Overdamped motion with position-dependent friction and temperature: the Büttiker–Landauer current

1. Premises

A particle of mass m moves along x with velocity v in a potential U(x). The surrounding bath is at rest and has a friction coefficient γ(x) > 0 and a temperature T(x) > 0. The three profiles are smooth and fixed in time. We write θ(x) = kT(x), with k the Boltzmann constant, and a prime denotes a derivative with respect to x.

The bath is taken to act through two forces and no others: a drag −γv without memory, and a Gaussian white noise whose strength obeys the fluctuation–dissipation relation at the local temperature. The Langevin equation is then

dx = v dt,
m dv = −(γv + U′) dt + √(2γθ) dW.   (1)

The Wiener increments dW are independent and Gaussian, with mean zero and variance dt.

The noise is multiplicative, because its amplitude depends on x. In (1) it makes no difference at which point of a time step this amplitude is evaluated: x changes by v dt during the step, so a shift of the evaluation point adds terms of order dt dW, whose sum vanishes as dt → 0. Setting m = 0 in (1) would put dW directly into dx and destroy this property. We therefore take the limit of small mass in the equation for the probability density.

2. The Kramers equation

Define ε = √m and the scaled velocity u = εv, so that the kinetic energy is u²/2 for any mass. Equation (1) becomes

dx = (u/ε) dt,
du = −(γu/ε² + U′/ε) dt + (√(2γθ)/ε) dW.

In the Itô convention the noise amplitude is evaluated at the start of each step. An Itô equation dy = A dt + B dW has the Fokker–Planck equation

∂p/∂t = −∂(Ap)/∂y + ½ ∂²(B²p)/∂y²   (2)

for its density p. With two variables there is one drift term for each, and here the noise acts on u alone. The joint density f(x, u, t) thus obeys the Kramers equation

∂f/∂t + (1/ε)(u ∂f/∂x − U′ ∂f/∂u) = (γ/ε²) C[f],   (3)

C[f] = ∂/∂u (uf + θ ∂f/∂u).

We require f to decay faster than any power of u at large |u|. The integral of C[f] over u is then zero.

The operator C annihilates the local Maxwell distribution

M = exp(−u²/2θ)/√(2πθ),

which has unit norm and the moments ⟨u²⟩ = θ and ⟨u⁴⟩ = 3θ². Since ∂M/∂u = −uM/θ, any polynomial h(u) satisfies

C[hM] = (θ d²h/du² − u dh/du) M.

Inserting h = u and h = H, where H = u³ − 3θu, gives the two relations needed below:

C[uM] = −uM,   C[HM] = −3HM.   (4)

3. Eliminating the momentum

The overdamped limit is ε → 0 at fixed U, γ and T, for times long compared with the velocity relaxation time m/γ. We take as a premise that the density then has an expansion

f = f₀ + εf₁ + ε²f₂ + …,

and we compare equal powers of ε in (3).

Order 1/ε². Here C[f₀] = 0, so uf₀ + θ ∂f₀/∂u is independent of u. It vanishes at large |u| and is therefore zero. Integration gives

f₀ = P(x, t) M,

where P is the density of positions in the limit.

Order 1/ε. The equation is

γ C[f₁] = u ∂f₀/∂x − U′ ∂f₀/∂u.

The Maxwell distribution depends on x through θ, with ∂M/∂x = θ′(u² − θ)M/(2θ²). The right side is therefore

[uP′ + uU′P/θ + Pθ′(u³ − θu)/(2θ²)] M.

Substitute u³ − θu = H + 2θu and collect the terms linear in u:

γ C[f₁] = (u/θ)[U′P + (θP)′] M + [Pθ′/(2θ²)] HM.

By (4), inverting C divides the first term by −1 and the second by −3:

f₁ = −(u/(γθ))[U′P + (θP)′] M − [Pθ′/(6γθ²)] HM.   (5)

A multiple of M may be added to f₁. It is even in u and carries no current.

Order 1. The equation is

∂f₀/∂t + u ∂f₁/∂x − U′ ∂f₁/∂u = γ C[f₂].

Integrate it over u. The right side and the term in U′ are derivatives with respect to u and drop out. What remains is the continuity equation

∂P/∂t + ∂J/∂x = 0,   J = ∫ u f₁ du.   (6)

The second term of (5) contributes nothing to J, because ⟨uH⟩ = 3θ² − 3θ² = 0. In the first term ⟨u²⟩ = θ cancels the θ in the denominator. The probability current is

J = −(1/γ(x)) [U′P + d(kT(x)P)/dx].   (7)

The temperature stands inside the derivative and the friction outside it. With the diffusion coefficient D = θ/γ, the same current reads

J = −(U′/γ)P − DP′ − D(T′/T)P,

which is the sum of drift, diffusion and a thermal diffusion towards lower temperature.

The expansion parameter can be read from (5). For thermal velocities, u ≈ √θ, the ratio εf₁/f₀ consists of the gradients P′/P, θ′/θ and U′/θ, each multiplied by the length

ℓ = √(mθ)/γ.

This is the distance covered at thermal speed in one relaxation time. The overdamped premise thus means that ℓ is short compared with the lengths over which the profiles and the density vary.

4. The Langevin equation for the position

To obtain a stochastic equation for x alone, we bring (7) into the form J = AP − (DP)′ that (2) prescribes for B = √(2D). The product rule gives

(θP)′/γ = (DP)′ + (θγ′/γ²)P,

so the Itô equation is

dx = A dt + √(2D) dW,   A = −U′/γ − θγ′/γ².   (8)

Now let the amplitude be evaluated at x + λ dx instead. The value λ = 0 is the Itô convention, λ = 1/2 the Stratonovich convention and λ = 1 the end-point convention. Expanding B and using dW² = dt adds a drift λBB′ = λD′. To describe the same process, the drift written in the equation must be reduced by this amount:

A − λD′ = −U′/γ − λθ′/γ − (1 − λ)θγ′/γ².   (9)

Setting m = 0 in (1) would give the drift −U′/γ alone. By (9) this is correct in the Itô convention when γ is uniform, and in the end-point convention when T is uniform. When both vary, it is correct for a given λ if and only if λ ln θ + (1 − λ) ln γ is independent of x.

5. The state of zero flux

Define the dimensionless potential

ψ(x) = ∫₀ˣ U′(y)/θ(y) dy.

Because ψ′ = U′/θ, multiplying (7) by −γ exp(ψ) turns its right side into a single derivative:

[θP exp(ψ)]′ = −Jγ exp(ψ).   (10)

In a steady state, (6) makes J independent of x. Between reflecting walls this constant is zero, so θP exp(ψ) is constant and

P(x) ∝ (1/T(x)) exp(−∫₀ˣ U′(y)/(kT(y)) dy).   (11)

The friction has dropped out. For uniform T, (11) is the Boltzmann distribution. For uniform U, it gives P ∝ 1/T, so the particle is found preferentially in cold regions.

6. Periodic profiles

Let U, T and γ share a period L. We count the position modulo L, so that P is periodic, and normalise P to one over a period. The function ψ need not be periodic. It obeys

ψ(x + L) = ψ(x) + Δ,   Δ = ∫₀ᴸ U′/(kT) dx.   (12)

Integrate (10) from x to x + L at constant J. Since θP is periodic, the left side gives θP exp(ψ)[exp(Δ) − 1], evaluated at x. Hence

[1 − exp(Δ)] P(x) = J G(x),   (13)

G(x) = (exp[−ψ(x)]/θ(x)) ∫₀ᴸ γ(x + y) exp[ψ(x + y)] dy.

Integrating (13) over a period and using the normalisation gives the Büttiker–Landauer current:

J = [1 − exp(Δ)]/Z,   Z = ∫₀ᴸ G(x) dx.   (14)

The steady density is P = G/Z. For Δ ≠ 0 this follows from (13) and (14). For Δ = 0 the integral in G is independent of x, and G/Z reduces to (11).

The Itô noise in (8) has zero mean, so the mean velocity V is the average of A. Integrating J = AP − (DP)′ over a period removes the periodic term DP and leaves

V = ∫₀ᴸ AP dx = JL.   (15)

Every factor in G is positive, so Z > 0. A steady current therefore flows if and only if Δ ≠ 0, and its sign is that of −Δ. The friction affects the size of the current, but neither its existence nor its direction.

If T is uniform, or is a function of U, then U′/θ is the derivative of a periodic function and Δ = 0. If U and T are both even about the same point, U′/θ is odd about that point and again Δ = 0. If the rising slopes of U are hotter than the falling ones, the positive values of U′ receive less weight in (12). Then Δ < 0, and the particle moves towards positive x, up the heated slopes.

7. Illustration: a silica bead in an optical lattice with heated stripes

Consider a model of a silica bead in water that obeys the premises of section 1. An optical lattice supplies the potential, and a laser heats the water in stripes of the same period. All profiles and parameters are assumed, so the results are those of the model. With s = 2πx/L, take

U = −U₀ cos s,   T = T₀/[1 − a cos(s − φ)],

where 0 < a < 1. A potential minimum lies at s = 0 and a temperature maximum at s = φ. The friction follows Stokes's law for a sphere of radius r in slow viscous flow, with an assumed viscosity η evaluated at the bead's centre:

γ = 6πηr,   η = η₀ exp[−(T − T₀)/T₁].

Define b = U₀/(kT₀), γ₀ = 6πη₀r and D₀ = kT₀/γ₀. Then dψ/ds = b sin s [1 − a cos(s − φ)]. The identity 2 sin s cos(s − φ) = sin(2s − φ) + sin φ allows this to be integrated:

ψ = b {1 − cos s − (a/2) s sin φ + (a/4)[cos(2s − φ) − cos φ]},

Δ = −πab sin φ.   (16)

Stripes centred on the wells or on the barriers, φ = 0 or π, drive no current. Changing φ to −φ mirrors the system and reverses V.

To first order in a, the numerator of (14) is πab sin φ, and Z may be evaluated at a = 0. There ψ = b(1 − cos s), and Z factorises into two integrals of exp(±b cos s). Each has the period average I₀(b), the modified Bessel function of order zero. Thus Z = L²I₀(b)²/D₀, and

V ≈ πab D₀ sin φ/[L I₀(b)²].   (17)

The assumed parameters are:

Bead radius: r = 250 nm
Bead density: 2000 kg/m³
Lattice period: L = 2000 nm
Potential amplitude: U₀ = 30 meV
Reference temperature: T₀ = 320 K
Modulation: a = 0.06
Stripe position: φ = π/2, the middle of the rising slope
Viscosity at T₀: η₀ = 0.0006 Pa s
Temperature scale of the viscosity: T₁ = 50 K

The temperature ranges from 302 K to 340 K, and the friction from 1.44 γ₀ in the cold stripes to 0.665 γ₀ in the hot ones, with γ₀ = 2.83 × 10⁻⁹ kg/s. The bead's mass is 1.31 × 10⁻¹⁶ kg. At the hottest point, where both are largest, the relaxation time m/γ is 69.7 ns and the length ℓ is 0.417 nm. The profiles vary over the length L/2π, and 2πℓ/L = 0.0013 is small, as the overdamped premise requires.

The parameters give b = 1.09, D₀ = 1.56 × 10⁻¹² m²/s and Δ = −0.205. Numerical integration of G gives Z = 1.60 L²/D₀. From (14) and (15),

J = 0.0453 s⁻¹,   V = 90.6 nm/s,

while the first-order formula (17) gives 92.2 nm/s. The force −U′ averages to zero over a period, yet the model bead travels towards positive x, up the heated slopes, and gains on average one lattice period every 22.1 s.

The first-order velocity (17), plotted against U₀ with a = 0.06, φ = π/2 and the other parameters fixed, lies slightly above the full result, shown as a point at U₀ = 30 meV. The curve rises linearly in a shallow lattice, where the drive Δ grows in proportion to U₀, and falls in a deep one, where the factor 1/I₀(b)² makes barrier crossings rare. Its maximum lies near U₀ = kT₀, so the assumed lattice is close to the depth that moves the bead fastest.

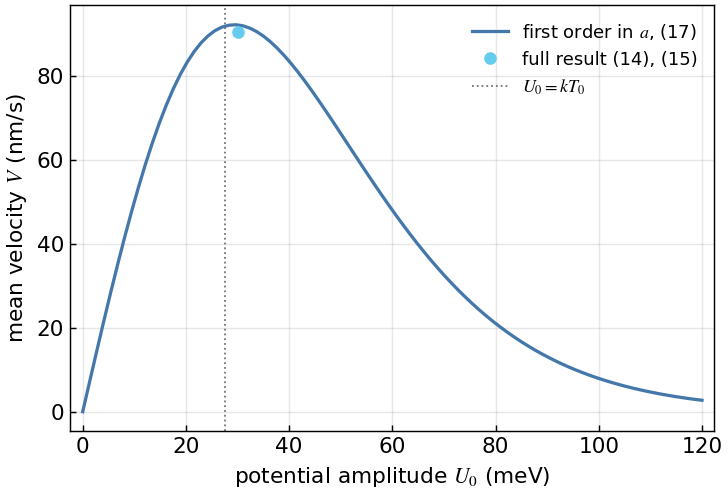

